# Buckling width and creep wavelength

A 3 µm alumina film on nickel is under compression. Where the bond has failed along a strip, the film can buckle elastically. Where it is still bonded, it can become wavy as hot nickel creeps. Both cases are calculated with linear plate theory, with clamped strip edges in (b) and, in (d), a constant film stress and a metal viscosity $\eta$ independent of stress.

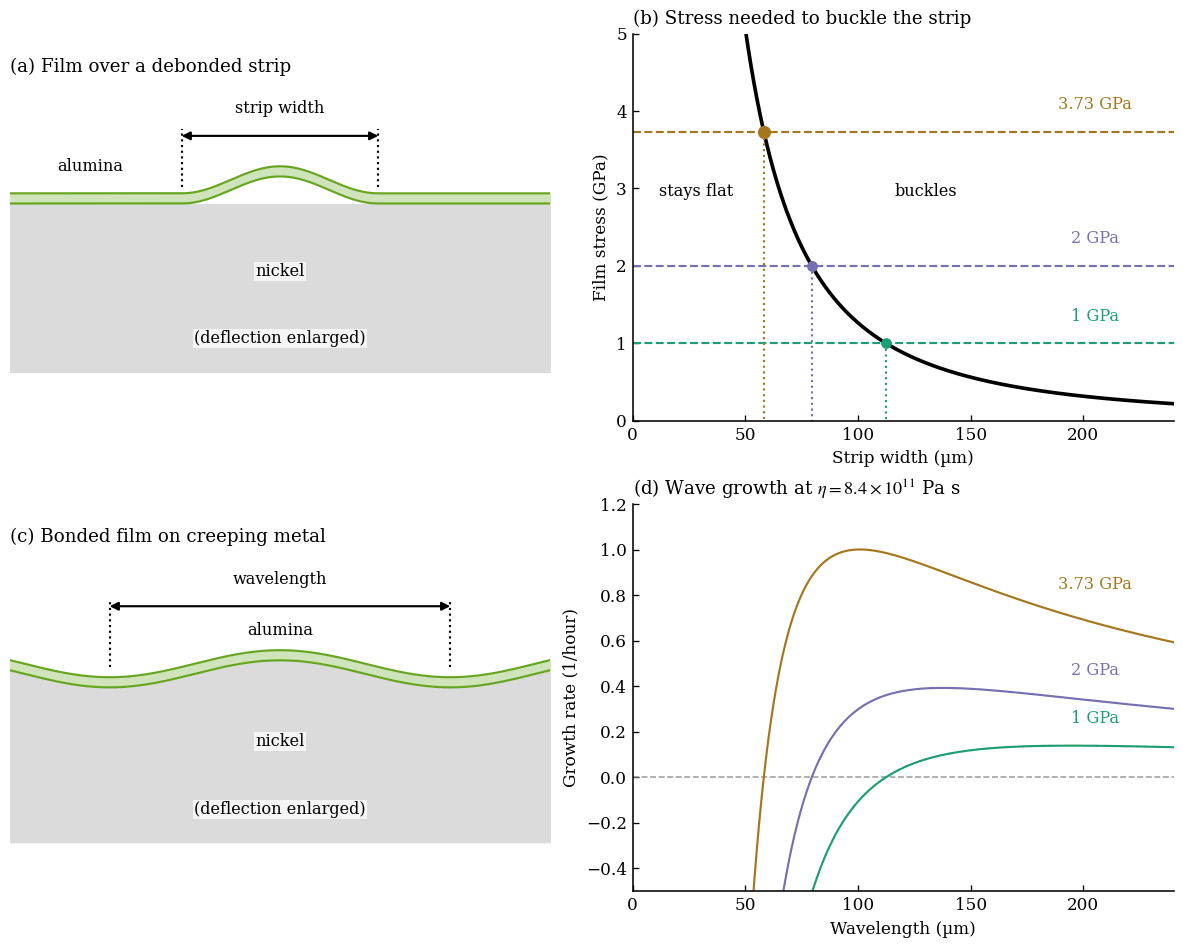

## Exercise

A fourth film, otherwise identical, carries 3 GPa. Panel (d) has no curve for it.

1. Predict its fastest-growing wavelength from the two graphs.
2. Does the prediction change if the viscosity doubles?

## Solution

**1.** For each stress, compare the marker in (b) with the curve in (d). The threshold width equals the wavelength at which growth is zero. At zero growth the metal is not moving, so it exerts no traction on the film. Compression and bending must then balance within the film alone, as they do over the debonded strip.

The maximum lies at a longer wavelength. For 3.73 GPa, the readings are about 100 µm for the maximum and 58 µm for the zero, a ratio of 1.7. The 2 GPa pair gives the same ratio. The growth rate explains why:

$$\text{rate}=\frac{\sigma hk-Dk^3}{2\eta},$$

where $\sigma$ is the film stress, $h$ its thickness, $D$ its bending stiffness and $k=2\pi/\text{wavelength}$. The rate vanishes at $k^2=\sigma h/D$ and peaks at one third of that $k^2$, so the ratio is $\sqrt3$.

In (b), the black curve reaches 3 GPa at about 65 µm. The predicted wavelength is $65\sqrt3\approx113$ µm.

The graph also offers a check. Threshold width varies as $\sigma^{-1/2}$, so a width $\sqrt3$ times larger belongs to one third of the stress. The answer must therefore lie directly below the green marker in (b), and it does.

**2.** No. Doubling $\eta$ halves every rate in (d) but moves neither the zero nor the maximum.

The equality of threshold width and zero-growth wavelength relies on rigid clamping. Real edges yield elastically, so the strip buckles at a somewhat smaller width. A creep wavelength predicted from a measured buckling width would therefore come out too short.